# Margin comments on the hyperfine splitting of $ns$ states, with a fit for $^{165}\mathrm{Ho}^{66+}$

For one electron in an $ns$ state around a point nucleus of charge number $Z$, spin $I$ and magnetic moment $\mu$,

$$\Delta E_{ns}=\frac43\,\alpha x^3\,M\,\frac{m}{m_p}\,\frac{2I+1}{2I}\,mc^2\,\frac{A_n}{n^3},\qquad x=Z\alpha,\quad M=\frac{\mu}{\mu_N},\quad \gamma=\sqrt{1-x^2}.$$

Premises: a fixed nucleus, the magnetic interaction to first order, no radiative corrections, and $\gamma>1/2$. $\Delta E$ is the energy of $F=I+1/2$ minus that of $F=I-1/2$.

**Comment 1, on "4/3".** Let the electron charge be $-e$ and write the $s$ state with a constant spinor $\chi$ as

$$\psi=\frac{1}{r\sqrt{4\pi}}\begin{pmatrix}P\,\chi\\ iQ\,(\boldsymbol\sigma\cdot\hat r)\,\chi\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1 .$$

The nuclear dipole adds the energy $ec\,\frac{\mu_0}{4\pi}\,\boldsymbol\mu\cdot(\hat r\times\boldsymbol\alpha)/r^2$, where $\boldsymbol\alpha$ denotes the Dirac matrices. Its cross terms between $P$ and $Q$ contain

$$i[\hat r\times\boldsymbol\sigma,\ \boldsymbol\sigma\cdot\hat r]=2\{\boldsymbol\sigma-\hat r(\hat r\cdot\boldsymbol\sigma)\},$$

whose angular average is $\frac43\boldsymbol\sigma$. Hence the effective interaction is

$$H_{\rm eff}=\frac43\,ec\,\frac{\mu_0}{4\pi}\,C_{-2}\;\boldsymbol\mu\cdot\boldsymbol\sigma,\qquad C_{-2}=\int_0^\infty\frac{PQ}{r^2}\,dr .$$

**Comment 2, on "$(2I+1)/2I$".** Put $\boldsymbol\mu=\mu\mathbf I/I$. The operator $\mathbf I\cdot\boldsymbol\sigma$ equals $I$ for $F=I+1/2$ and $-(I+1)$ for $F=I-1/2$, so the two levels differ by $\mu(2I+1)/I$ in $\boldsymbol\mu\cdot\boldsymbol\sigma$. The nuclear magneton $\mu_N=e\hbar/2m_p$ supplies the remaining factor 1/2. Comparison with the splitting formula gives $C_{-2}=(mc/\hbar)^2x^3A_n/n^3$.

**Comment 3, on "$A_n$".** No explicit wavefunction is needed. With lengths in $\hbar/mc$ and energy $\varepsilon$ in $mc^2$, the radial equations are

$$P'=\frac Pr-\Big(\varepsilon+1+\frac xr\Big)Q,\qquad Q'=-\frac Qr+\Big(\varepsilon-1+\frac xr\Big)P .$$

Define the moments $U_s$, $D_s$ and $C_s$ as the integrals of $r^s$ times $P^2+Q^2$, $P^2-Q^2$ and $PQ$. Integrating the derivatives of $r^s(P^2+Q^2)$, $r^s(P^2-Q^2)$ and $r^sPQ$ gives

$$\begin{aligned}-sU_{s-1}&=2D_{s-1}-4C_s,\\ -sD_{s-1}&=2U_{s-1}-4\varepsilon C_s-4xC_{s-1},\\ -sC_{s-1}&=\varepsilon D_s+xD_{s-1}-U_s.\end{aligned}$$

The boundary terms vanish for $s=0$ and, because $\gamma>1/2$, for $s=-1$.

Sommerfeld's energy is $\varepsilon=(n-1+\gamma)/N$ with $N^2=(n-1+\gamma)^2+x^2$. The Hellmann–Feynman theorem, applied to the mass and to $x$, gives $D_0=\varepsilon$ and

$$U_{-1}=-\frac{d\varepsilon}{dx}=\frac{x[1+(n-1)\gamma]}{\gamma N^3}.$$

The case $s=0$ then yields $D_{-1}=x/N^2$ and $C_{-1}=x^2/(2\gamma N^3)$. Eliminating $U_{-2}$ and $D_{-2}$ from the case $s=-1$ leaves

$$C_{-2}=\frac{3(\varepsilon D_{-1}-U_{-1})+4x(2+\varepsilon)C_{-1}}{4\gamma^2-1}=\frac{x^3(1+2\varepsilon)}{\gamma N^3(4\gamma^2-1)} .$$

For $1s$, $N=1$ and $\varepsilon=\gamma$. For $2s$, write $\nu$ for $N$; then $\nu=\sqrt{2(1+\gamma)}$ and $\varepsilon=\nu/2$. Therefore

$$A_1=\frac{1}{\gamma(2\gamma-1)},\qquad A_2=\frac{8(1+\nu)}{\nu^3\gamma(4\gamma^2-1)}=\frac{2[2(1+\gamma)+\sqrt{2(1+\gamma)}]}{(1+\gamma)^2\gamma(4\gamma^2-1)} .$$

**Comment 4, on "given $\mu$, find $\Delta E$": the reverse direction.** The following readings for $^{165}\mathrm{Ho}^{66+}$, $I=7/2$, are made up for this exercise and rounded as data are. Their standard errors are independent.

| State | Splitting / meV | Standard error / meV |
|---|---|---|
| $1s$ | 2171.6 | 0.2 |
| $2s$ | 320.45 | 0.03 |

*Problem.* Find $x$ and $M$ without using the charge number, and give their errors. Then impose the charge number and find $M$ again.

**Comment 5, on solving for $x$.** The ratio of splittings contains neither $M$ nor $I$. Since $2\gamma+1=\nu^2-1$, it collapses to

$$\rho=\frac{\Delta E_{1s}}{\Delta E_{2s}}=\frac{8A_1}{A_2}=\nu^4-\nu^3 .$$

The right side rises with $\nu$ throughout the allowed interval $\sqrt3<\nu<2$, so the root is unique. The data give $\rho$ = 6.7767 and $\nu$ = 1.93515. From $\gamma=\nu^2/2-1$ follows

$$x=\nu\sqrt{1-\nu^2/4},$$

that is, $x$ = 0.48880. Division by $\alpha$ gives a fitted charge number of 66.984. The $1s$ splitting then gives $M$ = 3.9040.

The plot below shows $\rho=\nu^4-\nu^3$ against the charge number, with the ratio of the two readings as a horizontal line; neither $M$ nor $I$ enters. The curve is nearly flat close to 8 for light nuclei and falls ever more steeply for heavy ones. It meets the horizontal line only once, at the fitted charge number 66.984.

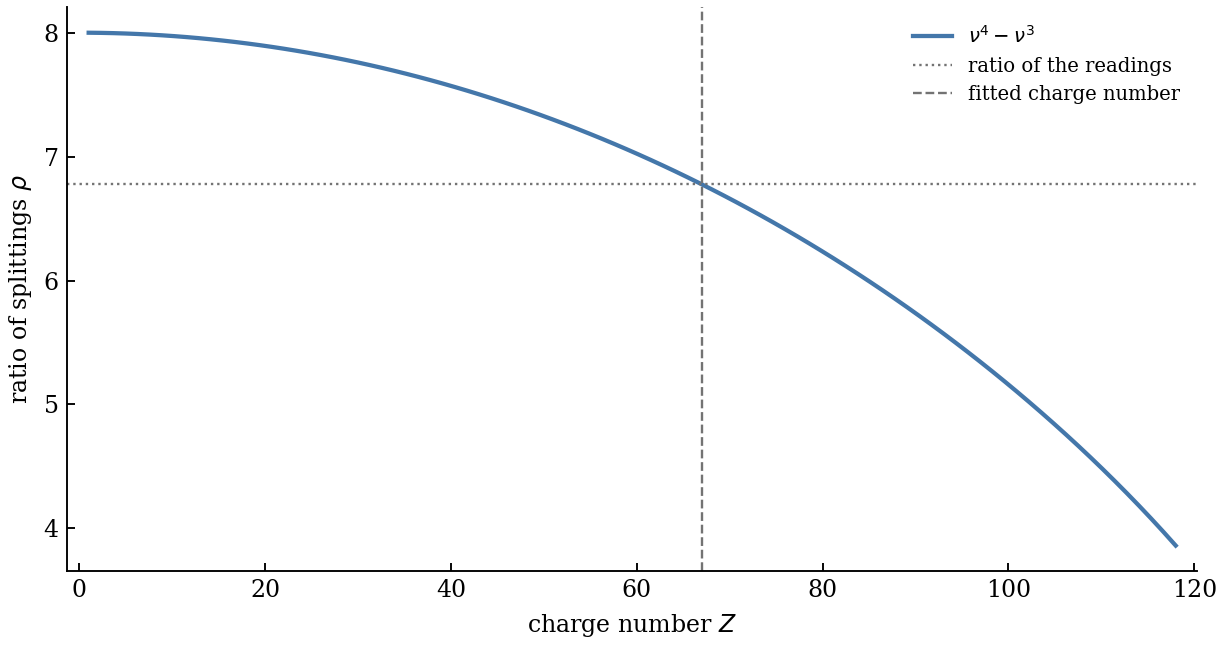

**Comment 6, on how the errors carry through.** Let $e_1$ and $e_2$ be small relative errors of the $1s$ and $2s$ splittings. Logarithmic differentiation of $\rho(\nu)$ and $x(\nu)$ gives

$$\delta\ln x=a(e_2-e_1),\qquad a=\frac{2(\nu^2-2)(\nu-1)}{(4-\nu^2)(4\nu-3)} .$$

At fixed $\alpha$, $M$ is proportional to $\Delta E_{1s}/(x^3A_1)$. Hence

$$\delta\ln M=(1+ab)e_1-ab\,e_2,\qquad b=\frac{d\ln(x^3A_1)}{d\ln x}=3+\frac{x^2(4\gamma-1)}{\gamma^2(2\gamma-1)} .$$

Here $a$ = 2.70 and $b$ = 4.05. With relative standard errors $s_1$ and $s_2$, independence gives

$$\frac{\sigma_x}{x}=a\sqrt{s_1^2+s_2^2},\qquad \frac{\sigma_M}{M}=\sqrt{(1+ab)^2s_1^2+(ab)^2s_2^2} .$$

The standard errors are 0.024 for the charge number and 0.0059 for $M$. The errors of $x$ and $M$ are tied together: their correlation coefficient is

$$\frac{-a(1+ab)s_1^2-a^2b\,s_2^2}{(\sigma_x/x)(\sigma_M/M)},$$

which equals −0.9990. A fitted $x$ that is too small is compensated by a moment that is too large.

**Comment 7, on imposing the charge number.** The integer nearest to the fitted value is 67, the charge number of holmium, and the deviation is below one standard error. With $x$ fixed at 67$\,\alpha$, each splitting gives its own moment:

- from $1s$, $M_1$ = 3.9002 ± 0.0004
- from $2s$, $M_2$ = 3.8998 ± 0.0004

Each value depends on one reading, so their errors are independent. The weighted mean of least variance has weights $w_i=1/\sigma_i^2$ and standard error $(w_1+w_2)^{-1/2}$:

$$M=\frac{w_1M_1+w_2M_2}{w_1+w_2}.$$

**Answer:** $M$ = 3.9000 ± 0.0003. Imposing the charge number divides the standard error of $M$ by 22.9.

**Comment 8, on what "the moment" means here.** Suppose a correction outside the model multiplies the two splittings by $f_1$ and $f_2$. If $f_1=f_2=f$, then $\rho$ and the fitted charge number stay unchanged, and the fit returns $fM$ in place of $M$. The two readings therefore cannot separate a common factor from the moment. If the factors differ slightly, $\ln x$ shifts by $a\ln(f_2/f_1)$. To first order, a shift of half a unit of charge requires $|\ln(f_2/f_1)|=1/(2aZ)$, which is 0.277 percent. The inferred $M$ is thus the parameter of the point-nucleus model, with any common factor included.